# Cancellation in the minority density from charge neutrality

A node at which equilibrium and charge neutrality are imposed gets its carrier densities from a quadratic equation. For net doping $N$ far above the intrinsic density $n_i$, the textbook root of that equation subtracts two nearly equal numbers. With unit round-off $u$, the relative error of the minority density is then bounded by a quantity of order $u(N/n_i)^2$, and an error of that order does occur. An algebraically equal form keeps the error below $6u$ for every ratio $N/n_i\ge 2$. This page proves both statements.

## 1. Premises and conventions

**Physics.** The material is n-type with fully ionised dopants and net donor density $N>0$. The electron density $n$ and hole density $p$ obey

$$p-n+N=0,\qquad np=n_i^2 .$$

The first equation is charge neutrality. The second is the equilibrium mass-action law for Boltzmann statistics. The analysis takes $N\ge 2n_i$, and "leading order" means the limit $n_i/N\to 0$.

**Arithmetic.** Numbers are binary floating-point numbers, rounded to nearest. Each of the operations $+,-,\times,/,\sqrt{\ }$ returns the true result of its operands times a factor $1+\delta$ with $|\delta|\le u$. Overflow and underflow are excluded, so multiplication by a power of two introduces no error. The unit round-off is $u=2^{-24}$ in binary32 and $u=2^{-53}$ in binary64. The proofs use $u\le 2^{-11}$.

**Notation.** A hat marks a computed value. The relative error of $\hat p$ is $\varepsilon=\hat p/p-1$. The inputs $N$ and $n_i$ are taken as floating-point numbers; section 3 treats errors in them.

## 2. Two forms of the same root

Neutrality gives $n=p+N$. Inserting this into the mass-action law gives

$$p^2+Np-n_i^2=0 .$$

The product of the two roots is $-n_i^2<0$, so one root is positive and one is negative. A density is positive, hence

$$p=\frac{-N+S}{2},\qquad S=\sqrt{N^2+4n_i^2}. \tag{A}$$

Call this the **difference form**. Multiply numerator and denominator by $S+N$, and use $S^2-N^2=4n_i^2$:

$$p=\frac{(S-N)(S+N)}{2(S+N)}=\frac{2n_i^2}{N+S}. \tag{B}$$

Call this the **quotient form**. It contains a sum of positive terms and no subtraction.

The quadratic equation also gives $p(p+N)=n_i^2$, so

$$p=\frac{n_i^2}{N+p}<\frac{n_i^2}{N}. \tag{C}$$

The minority density is therefore smaller than $N$ by a factor of at least $(N/n_i)^2$. In the difference form it has to emerge from two numbers of size $N$.

## 3. The problem itself is well conditioned

Before blaming a formula, check how strongly $p$ reacts to its inputs. Differentiate $p^2+Np=n_i^2$:

$$(2p+N)\,dp+p\,dN=2n_i\,dn_i .$$

By (A), $2p+N=S$. Division by $pS$ gives

$$\frac{dp}{p}=-\frac{N}{S}\,\frac{dN}{N}+\frac{2n_i^2}{pS}\,\frac{dn_i}{n_i}.$$

From (B), $2n_i^2/p=N+S$, so the second coefficient is $1+N/S$. Since $0<N/S<1$, the two coefficients have magnitudes below 1 and below 2.

A relative change of size $u$ in both inputs thus changes $p$ by less than $3u$ to first order in $u$. Any loss much larger than this comes from the order of operations, not from the data.

## 4. Rounding error of the square root

Both forms use $\hat S$, so its error comes first.

1. The computed squares are $N^2(1+\delta_1)$ and $n_i^2(1+\delta_2)$. Multiplying the second by 4 adds no error.
2. Both terms are positive. Their sum therefore lies between $(1-u)S^2$ and $(1+u)S^2$.
3. Rounding the sum contributes one more factor, so the argument of the root lies between $(1-u)^2S^2$ and $(1+u)^2S^2$.
4. The root of this argument lies between $(1-u)S$ and $(1+u)S$.
5. Rounding the root contributes a last factor.

The result is

$$\hat S=S(1+\eta),\qquad (1-u)^2\le 1+\eta\le(1+u)^2,\qquad |\eta|\le 2u+u^2. \tag{D}$$

The square root itself is accurate to about two units of round-off.

## 5. Error of the difference form

### The subtraction adds nothing

The condition $N\ge 2n_i$ gives $N<S\le\sqrt2\,N$. With (D) and $u\le 2^{-11}$ it follows that $N/2\le\hat S\le 2N$. Sterbenz's lemma states that the difference of two floating-point numbers within a factor of two of each other is itself a floating-point number. The subtraction $\hat S-N$ is therefore free of rounding error, and so is the halving:

$$\hat p=\frac{\hat S-N}{2}=\frac{S-N}{2}+\frac{\eta S}{2}=p+\frac{\eta S}{2}.$$

### The old error is amplified

Dividing by $p$ gives

$$\varepsilon=\eta K,\qquad K=\frac{S}{2p}=\frac{S}{S-N}=\frac{S(S+N)}{4n_i^2}. \tag{E}$$

The subtraction is faultless, but it removes the large common part of $\hat S$ and $N$ and leaves the earlier error $\eta S$ in full. The factor $K$ measures this effect.

Put $x=n_i/N$ and $s=\sqrt{1+4x^2}$. Then

$$2Kx^2=\frac{s^2+s}{2}.$$

Insert $s^2=1+4x^2$ and $s=1+2x^2+O(x^4)$:

$$2Kx^2=1+3x^2+O(x^4).$$

Together with $|\eta|\le 2u+u^2$ this yields the upper bound

$$|\varepsilon|\le\left(1+\frac u2\right)u\left(\frac{N}{n_i}\right)^2\left[1+3\left(\frac{n_i}{N}\right)^2+O\!\left(\frac{n_i^4}{N^4}\right)\right]. \tag{F}$$

To leading order the bound is $u(N/n_i)^2$. It reaches 1 at $N/n_i=u^{-1/2}$.

## 6. The loss is real

An upper bound alone doesn't show that digits are lost. The spacing of floating-point numbers does.

Let $2^e\le N<2^{e+1}$. In this interval neighbouring floating-point numbers are separated by $g=2^{e+1}u$, and therefore

$$uN<g\le 2uN .$$

Every floating-point number at or above $2^e$ is a multiple of $g$. If $\hat S\ge 2^e$, then $\hat S-N$ is a multiple of $g$, and $\hat p$ is a multiple of $g/2$. The difference form can thus return values on a coarse grid whose step is set by $N$, not by $p$.

### Complete loss

Let $N/n_i\ge 2u^{-1/2}$. By (C),

$$p<\frac{n_i^2}{N}\le\frac{uN}{4}.$$

Three cases cover every outcome:

- $\hat S=N$: then $\hat p=0$ and $|\varepsilon|=1$.
- $\hat S<N$: then $\hat p<0$ and $|\varepsilon|>1$.
- $\hat S>N$: then $\hat p\ge g/2>uN/2>2p$ and $\varepsilon>1$.

So $|\varepsilon|\ge 1$ throughout this range. The upper bound reaches 1 at $u^{-1/2}$, and complete loss is certain from $2u^{-1/2}$ on.

### Partial loss

Let $N/n_i<2u^{-1/2}$, and let $p$ lie at least $g/8$ away from every multiple of $g/2$. This condition covers half of each grid interval. If $\hat p$ is on the grid, then by (C)

$$|\varepsilon|\ge\frac{g}{8p}>\frac{uN}{8p}>\frac u8\left(\frac{N}{n_i}\right)^2 .$$

If $\hat p$ is not on the grid, then $\hat S<2^e\le N$, so $\hat p<0$ and $|\varepsilon|>1$. This also exceeds the right-hand side, which is below $1/2$ here. The order $u(N/n_i)^2$ is therefore attained.

## 7. Error of the quotient form

Follow the roundings in (B).

1. The numerator is $2n_i^2(1+\delta_2)$.
2. By (D), and because $N$ and $\hat S$ are positive, $N+\hat S$ lies between $(1-u)^2(N+S)$ and $(1+u)^2(N+S)$.
3. Rounding this sum raises the exponents from 2 to 3.
4. The division contributes one more factor.

Hence

$$\frac{(1-u)^2}{(1+u)^3}\le\frac{\hat p}{p}\le\frac{(1+u)^2}{(1-u)^3}.$$

For the lower side, Bernoulli's inequality gives $(1-u)^2\ge 1-2u$ and $(1+u)^{-3}\ge 1-3u$. The product is at least $1-5u$.

For the upper side, expand

$$(1+6u)(1-u)^3-(1+u)^2=u\,(1-16u+17u^2-6u^3).$$

The bracket is positive for $0<u\le 2^{-11}$, because $16u<1$ and $17u^2>6u^3$. So $(1+u)^2/(1-u)^3<1+6u$, and

$$|\varepsilon|<6u. \tag{G}$$

The ratio $N/n_i$ has dropped out. The quotient form keeps an error of order $u$ however small the minority density is, as long as no underflow occurs.

## 8. A check that can be followed by hand

Take binary32 with $N=1$ and $n_i=m\,2^{-14}$ in scaled units, where $m$ is an odd integer. The spacing just above 1 is $g=2^{-23}$, and

$$4n_i^2=\frac{m^2}{8}\,g=\left(T+\frac18\right)g,\qquad T=\frac{m^2-1}{8}.$$

The sum $N^2+4n_i^2$ rounds to $1+Tg$. Choose $m$ such that $T-1$ is a multiple of 4 and $T^2g<4$. With $y=Tg$, the bounds

$$1+\frac y2-\frac{y^2}{8}<\sqrt{1+y}<1+\frac y2$$

place the root just below $1+Tg/2$. Because $T$ is odd, this point is midway between two floating-point numbers, and the root rounds down:

$$\hat S=1+\frac{T-1}{2}\,g,\qquad \hat p=\frac{T-1}{4}\,g=\frac{m^2-9}{32}\,g .$$

By (C), $p=n_i^2/(1+p)$ with $n_i^2=m^2g/32$. Therefore

$$\varepsilon=\left(1-\frac{9}{m^2}\right)(1+p)-1\approx-\frac{9}{m^2},\qquad u\left(\frac{N}{n_i}\right)^2=\frac{16}{m^2}.$$

The approximation drops the term $(1-9/m^2)\,p$. To this accuracy the error is $-9/16$ of $u(N/n_i)^2$. In the quotient form, $1+\hat S$ is representable because $(T-1)/2$ is even, so the division is the one remaining rounding. The table carries out all roundings for three values of $m$.

| $m$ | $N/n_i$ | $u(N/n_i)^2$ | $\varepsilon$, difference form | $\varepsilon$, quotient form |
|---|---|---|---|---|
| 3 | 5460 | 1.78 | −1 | 3.35 × 10⁻⁸ |
| 13 | 1260 | 0.0947 | −0.0533 | −2.45 × 10⁻⁹ |
| 45 | 364 | 0.00790 | −0.00444 | 8.39 × 10⁻⁹ |

All entries of the last column are below $6u$ in magnitude, as (G) requires.

The error bound of the difference form climbs steeply with $N/n_i$, whereas that of the quotient form stays at $6u$ = 3.58 × 10⁻⁷. The plot shows both bounds for binary32, $u=2^{-24}$, with the magnitudes of the errors from the table as points; the rising curve is (E) with the largest $|\eta|$ that (D) allows. Each point lies below the bound of its form, and the two sets of points move apart as the ratio grows.

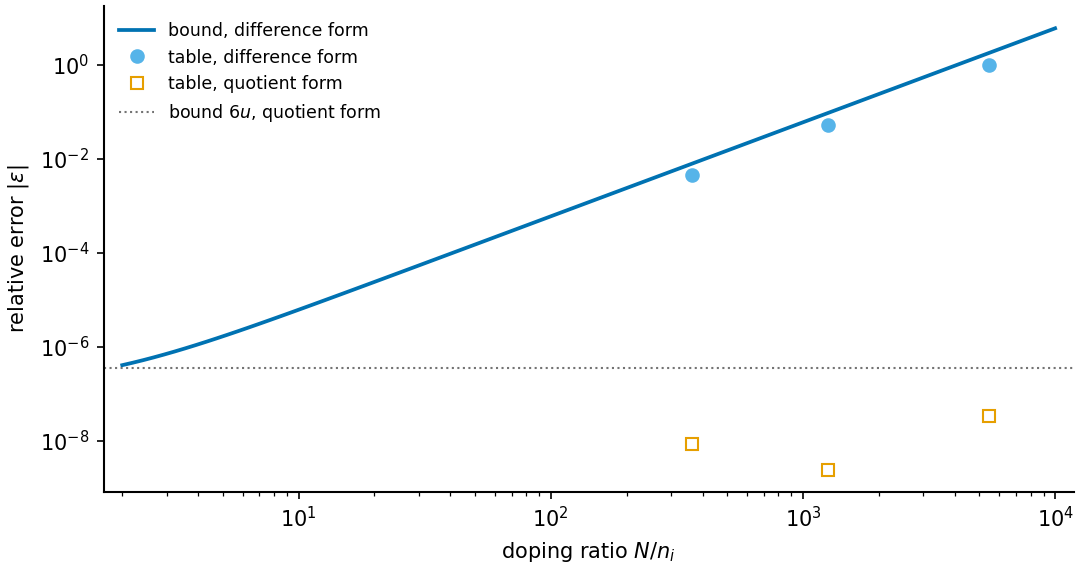

## 9. What to write in the code

For either sign of the net doping, compute the majority density $M$ first and divide:

$$M=\frac{|N|+\sqrt{N^2+4n_i^2}}{2},\qquad \text{minority density}=\frac{n_i^2}{M}.$$

For $N>0$ the majority carriers are electrons. For $N<0$ the neutrality equation keeps its form when $n$ and $p$ are exchanged and $N$ is replaced by $|N|$, so they are holes. The roundings are those of section 7, apart from multiplications by powers of two, and the bound (G) carries over.

Mesh refinement doesn't repair the difference form. The error (E) depends on $N$, $n_i$ and the roundings, and it contains no mesh spacing. At a contact node with fixed $N$ and $n_i$, the same wrong boundary value enters on every mesh.

## 10. Illustration: n-type 4H-SiC

Take 4H-SiC with $N$ = 10¹⁶ cm⁻³ at 500 K, evaluated in binary64 with densities stored in cm⁻³.

**Intrinsic density.** For parabolic bands and Boltzmann statistics,

$$n_i=\sqrt{N_cN_v}\,\exp\!\left(-\frac{E_g}{2k_BT}\right).$$

The band gap is $E_g$ = 3.26 eV (compiled value, Deguchi 2016). Its temperature is not stated, and the model assumes the same gap at 500 K. The effective densities of states are assumed to be $N_c$ = 3 × 10¹⁹ cm⁻³ and $N_v$ = 5 × 10¹⁹ cm⁻³. Full ionisation is assumed as in section 1. The densities below are results of this model. They start from

$n_i$ = 1440 cm⁻³ and $N/n_i$ = 6.94 × 10¹².

**Prediction.** The threshold for certain complete loss is $2u^{-1/2}$ = 1.90 × 10⁸. The ratio $N/n_i$ lies above it, so the difference form must have a relative error of at least 1.

**Difference form, step by step.**

1. The value of $N^2$ lies between $2^{106}$ and $2^{107}$, where the spacing is $2^{54}$. Half of it is 9.01 × 10¹⁵, in cm⁻⁶.
2. The added term is $4n_i^2$ = 8.29 × 10⁶ cm⁻⁶. This is less than half the spacing, so the sum rounds back to the computed $N^2$.
3. The computed square is $N^2(1+\delta)$ with $|\delta|\le u$. Its root differs from $N$ by at most $N(1-\sqrt{1-u})=Nu/(1+\sqrt{1-u})$ = 0.555 cm⁻³.
4. The value of $N$ lies between $2^{53}$ and $2^{54}$, where the spacing is 2. The deviation is below half of that, and $N$ is representable, so $\hat S=N$.

The difference form returns $\hat p=0$.

**Quotient form.** The result is

$p$ = 2.07 × 10⁻¹⁰ cm⁻³,

with a relative rounding error below $6u$ = 6.66 × 10⁻¹⁶ for the given floating-point inputs.

**Consequence for the potential.** Measure the electrostatic potential $\psi$ such that $p=n_i\exp(-q\psi/k_BT)$, with $q$ the elementary charge. Then

$$\psi=\frac{k_BT}{q}\ln\frac{n_i}{p}.$$

The quotient form gives $\psi$ = 1.27 V. With $\hat p=0$ this expression has no finite value, so the potential can't be computed from $\hat p$.